# Total integrated scatter of a smooth reflecting surface

## Statement

A plane wave of wavelength $\lambda$ meets a rough reflecting surface at the angle $\theta_i$ from the mean normal. The surface heights form a Gaussian random process of rms value $s$. Let $P_s$ be the power reflected into the specular wave and $P_d$ the power reflected into all other directions. The total integrated scatter is the diffuse fraction of the reflected power,

$$T=\frac{P_d}{P_s+P_d}.$$

In the limit of lateral scales long compared with the wavelength, under the premises below,

$$T=1-e^{-\sigma^2},\qquad \sigma=\frac{4\pi s\cos\theta_i}{\lambda}.$$

For small roughness this becomes

$$T\to\left(\frac{4\pi s\cos\theta_i}{\lambda}\right)^2,\qquad \sigma\to0 .$$

At a finite lateral scale $L$, defined as $s$ divided by the rms slope, the proof also gives a bound on the error from the direction of the scattered waves:

$$\left|\frac{T}{1-e^{-\sigma^2}}-1\right|\le \frac{2b\tan\theta_i}{\kappa L}+\frac{b^2}{(\kappa L)^2},$$

with

$$\kappa=\frac{2\pi\cos\theta_i}{\lambda},\qquad b^2=\frac{\sigma^2}{1-e^{-\sigma^2}} .$$

## Conventions and premises

The mean surface is the plane $z=0$, and the wave arrives from $z>0$, where the refractive index is 1. The time factor is $e^{-i\omega t}$. The wavenumber is $k=2\pi/\lambda$, and $0\le\theta_i<\pi/2$. Lateral position is $\mathbf x=(x,y)$, and the plane of incidence is the $xz$ plane. Angle brackets denote ensemble means.

1. **Heights.** The height $h(\mathbf x)$ is a stationary Gaussian process with $\langle h\rangle=0$ and
$$\langle h(\mathbf x+\boldsymbol\rho)\,h(\mathbf x)\rangle=s^2c(\boldsymbol\rho),\qquad c(0)=1.$$
The function $c$ is absolutely integrable and twice continuously differentiable. The mean square slope is $m^2=\langle|\nabla h|^2\rangle=-s^2\nabla^2c(0)$, and $L=s/m$.

2. **Local reflection.** One scalar field component is kept. Each surface element reflects like a flat mirror that is parallel to the mean plane and lies at the local height. The amplitude reflection coefficient $r$ is the same for all elements. This is the phase-screen model.

3. **Power.** The illuminated plane is unbounded, and powers are ensemble means per unit area of that plane. All diffuse power that leaves the surface is counted in $P_d$.

## Proof

### Step 1: the phase written by the surface

The incident wave is $E_0e^{i(kx\sin\theta_i-\kappa z)}$. A flat mirror at height $h$ returns a wave proportional to $e^{i(kx\sin\theta_i+\kappa z)}$. At $z=h$ the reflected wave must equal $r$ times the incident one, so its amplitude $A$ obeys

$$A\,e^{i\kappa h}=rE_0e^{-i\kappa h}\quad\Rightarrow\quad A=rE_0e^{-2i\kappa h}.$$

The path difference gives the same phase. A ray that continues from the raised mirror plane to the mean plane travels an extra distance $h/\cos\theta_i$ downwards. On the way back it travels $(h/\cos\theta_i)\cos2\theta_i$ to the common wavefront. The sum is

$$\frac{h}{\cos\theta_i}(1+\cos2\theta_i)=2h\cos\theta_i ,$$

and multiplication by $k$ gives $2\kappa h$.

By premise 2, the reflected field referred to the mean plane is therefore

$$E_r(\mathbf x)=rE_0\,e^{ikx\sin\theta_i}\,u(\mathbf x),\qquad u=e^{-i\varphi},\qquad \varphi=2\kappa h .$$

The phase $\varphi$ is Gaussian with zero mean and rms value $2\kappa s=\sigma$.

### Step 2: the specular power

The mean of $u$ is a Gaussian integral. Its imaginary part vanishes by symmetry, and completing the square gives

$$\langle u\rangle=\frac{1}{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-\varphi^2/2\sigma^2}e^{-i\varphi}\,d\varphi=e^{-\sigma^2/2}.$$

The mean field is thus a single plane wave in the specular direction. The power that a wave carries through unit area of the plane is proportional to its squared amplitude times the real part of its normal wavenumber. A perfectly flat surface would return the power $P_0$, proportional to $|rE_0|^2\kappa$. Since the mean field has the same normal wavenumber,

$$P_s=P_0|\langle u\rangle|^2=P_0e^{-\sigma^2}.$$

### Step 3: the spectrum of the diffuse field

The diffuse field comes from $g=u-\langle u\rangle$. The difference of the phases at two points is Gaussian with variance $2\sigma^2[1-c(\boldsymbol\rho)]$. The integral of Step 2, applied to this difference, gives

$$\langle u(\mathbf x+\boldsymbol\rho)u^*(\mathbf x)\rangle=e^{-\sigma^2[1-c(\boldsymbol\rho)]}.$$

Subtracting $|\langle u\rangle|^2$ leaves the covariance of $g$:

$$G(\boldsymbol\rho)=e^{-\sigma^2}\left[e^{\sigma^2c(\boldsymbol\rho)}-1\right].$$

Because $|c|\le1$, the bracket is at most $\sigma^2e^{\sigma^2}|c|$ in magnitude, so $G$ is absolutely integrable. It is also continuous. Bochner's theorem then provides a nonnegative spectral density $S(\mathbf q)$ with

$$G(\boldsymbol\rho)=\int S(\mathbf q)e^{i\mathbf q\cdot\boldsymbol\rho}\,d^2q .$$

Two moments of $S$ are needed. At $\boldsymbol\rho=0$,

$$\int S\,d^2q=G(0)=1-e^{-\sigma^2}\equiv D .$$

For the second moment, $\nabla c(0)=0$ because $c$ has its maximum at the origin. Hence

$$\int q^2S\,d^2q=-\nabla^2G(0)=-\sigma^2\nabla^2c(0)=4\kappa^2m^2 .$$

### Step 4: the diffuse power

The component $\mathbf q$ of $g$ leaves the surface with lateral wavevector $(k\sin\theta_i+q_x,\;q_y)$. Its normal wavenumber $k_z$ satisfies

$$k_z^2=k^2-(k\sin\theta_i+q_x)^2-q_y^2=\kappa^2(1-v),\qquad v=\frac{2kq_x\sin\theta_i+q^2}{\kappa^2}.$$

Components of a stationary field with different $\mathbf q$ are uncorrelated, so their powers add. Relative to $P_0$, each contributes with the weight $w=\mathrm{Re}\,k_z/\kappa=\mathrm{Re}\sqrt{1-v}$:

$$\frac{P_d}{P_0}=\int S(\mathbf q)\,w(\mathbf q)\,d^2q .$$

If $w$ were 1 throughout, this integral would be $D$. The departure is controlled by the inequality $|1-w|\le|v|$, which has two cases:

- For $v\le1$, $|1-\sqrt{1-v}|=|v|/(1+\sqrt{1-v})\le|v|$.
- For $v>1$, the component is evanescent, $w=0$, and $1<v$.

Therefore

$$\left|\frac{P_d}{P_0}-D\right|\le\frac{2\tan\theta_i}{\kappa}\int|q_x|S\,d^2q+\frac{1}{\kappa^2}\int q^2S\,d^2q .$$

The Cauchy–Schwarz inequality and $q_x^2\le q^2$ bound the first integral by $\sqrt{D}\,(2\kappa m)$. The second integral is $4\kappa^2m^2$. The result is

$$\left|\frac{P_d}{P_0}-D\right|\le4m\sqrt D\,\tan\theta_i+4m^2 .$$

### Step 5: from powers to the diffuse fraction

Write $P_d=P_0D(1+\delta)$. Division of the last bound by $D$, with $m=s/L=\sigma/(2\kappa L)$ and $b=\sigma/\sqrt D$, gives

$$|\delta|\le\frac{2b\tan\theta_i}{\kappa L}+\frac{b^2}{(\kappa L)^2}.$$

Since $P_s=P_0(1-D)$, the flat-surface power cancels from the diffuse fraction:

$$T=\frac{D(1+\delta)}{1+D\delta},\qquad \frac TD-1=\frac{\delta(1-D)}{1+D\delta}.$$

The power $P_d$ cannot be negative, so $\delta\ge-1$ and $1+D\delta\ge1-D>0$. The last fraction therefore has magnitude at most $|\delta|$. This proves the stated bound. At fixed $\sigma$ and $\theta_i$ its right-hand side vanishes as $\kappa L\to\infty$, which proves

$$T=D=1-e^{-\sigma^2}$$

in the long-scale limit.

### Step 6: small roughness

For $0\le t$, the exponential satisfies $1-t\le e^{-t}\le1$. Integration from $0$ to $\sigma^2$ gives

$$\sigma^2-\tfrac12\sigma^4\le1-e^{-\sigma^2}\le\sigma^2 .$$

Division by $\sigma^2$ shows that the ratio of $1-e^{-\sigma^2}$ to $\sigma^2$ tends to 1 as $\sigma\to0$. The quadratic form thus lies above the exponential form, by at most the fraction $\sigma^2/2$ of itself.

The two curves merge towards $\sigma=0$ and separate as $\sigma$ grows: at $\sigma=1$ the quadratic form reaches 1, while the exponential form gives 0.632. Both are plotted as the diffuse fraction in the long-scale limit, where $s$, $\lambda$ and $\theta_i$ enter only through $\sigma$.

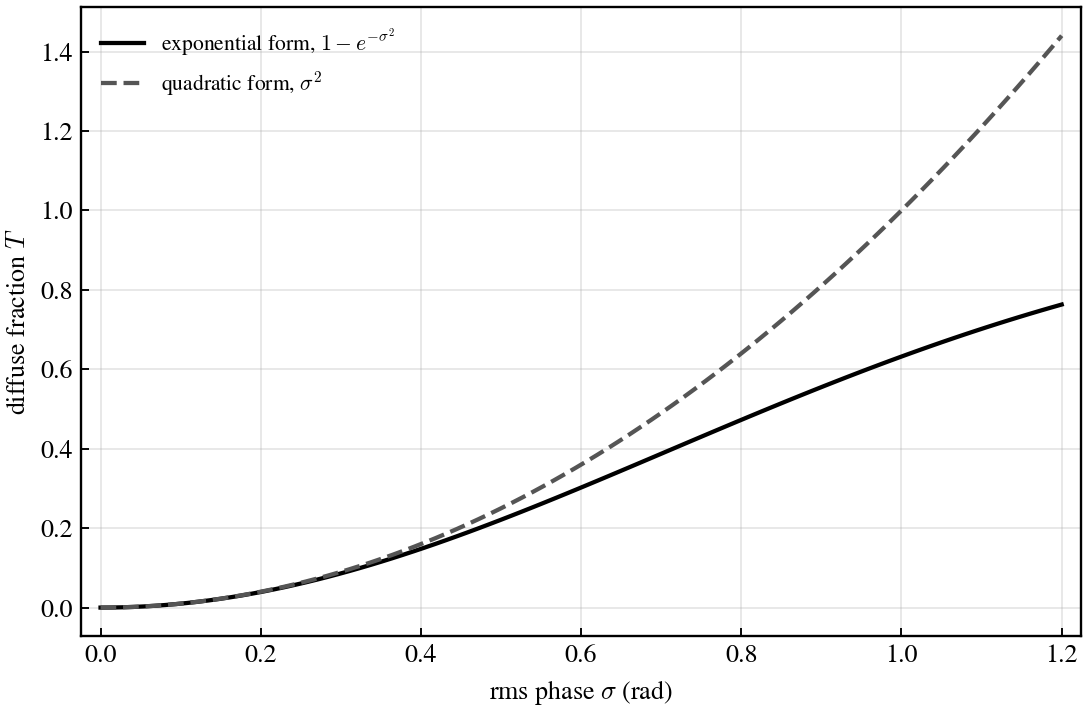

The same inequality gives $b^2\le2$ for $\sigma\le1$. The error bound of Step 5 then vanishes uniformly in this range as $\kappa L\to\infty$, so the limits of long lateral scale and small roughness can be taken together. $\blacksquare$

## Consequences

**Roughness from scatter.** In the long-scale limit the result can be solved for the rms height:

$$s=\frac{\lambda}{4\pi\cos\theta_i}\sqrt{-\ln(1-T)} .$$

At fixed $\lambda$ and $\theta_i$, differentiation gives the effect of a small change $dT$ in the measured fraction:

$$\frac{ds}{s}=\frac{dT}{2(1-T)[-\ln(1-T)]}\;\to\;\frac{dT}{2T}\qquad(T\to0).$$

A small relative error in $T$ thus produces half that relative error in $s$ when $T$ is small.

**Independent textures.** Let $h=h_1+h_2$, with independent Gaussian parts of rms values $s_1$ and $s_2$. Their variances add, so $\sigma^2=\sigma_1^2+\sigma_2^2$ and, in the long-scale limit for $h_1$, $h_2$ and $h$,

$$1-T=(1-T_1)(1-T_2),$$

where $T_j$ is the diffuse fraction for part $j$ alone. In this limit the specular fractions multiply.

## Illustration: polished copper at 532 nm

An electroplated copper film after polishing is represented by a model surface that meets the three premises. Light of wavelength 532 nm arrives at 10° from the normal. The assumed rms roughness is 3 nm, and the assumed lateral scale $L$ is 5000 nm. The reflectance of copper is not needed, because $P_0$ cancels from $T$.

The rms phase is

$$\sigma=\frac{4\pi s\cos\theta_i}{\lambda},$$

which evaluates to 0.06979 rad. The two forms of the result follow:

| Quantity | Value |
|---|---|
| Diffuse fraction, $1-e^{-\sigma^2}$ | 0.4858 % |
| Diffuse fraction, quadratic form $\sigma^2$ | 0.4870 % |
| Specular fraction, $e^{-\sigma^2}$ | 99.514 % |

The quadratic form exceeds the exponential form by 0.244 % of the latter. For the assumed lateral scale, $\kappa L$ is 58.2, and the bound of Step 5 limits the relative change of $T$ from the directional weights to at most 0.64 %. In the long-scale limit of the phase-screen model, this surface therefore sends 0.49 % of its reflected power into diffuse directions.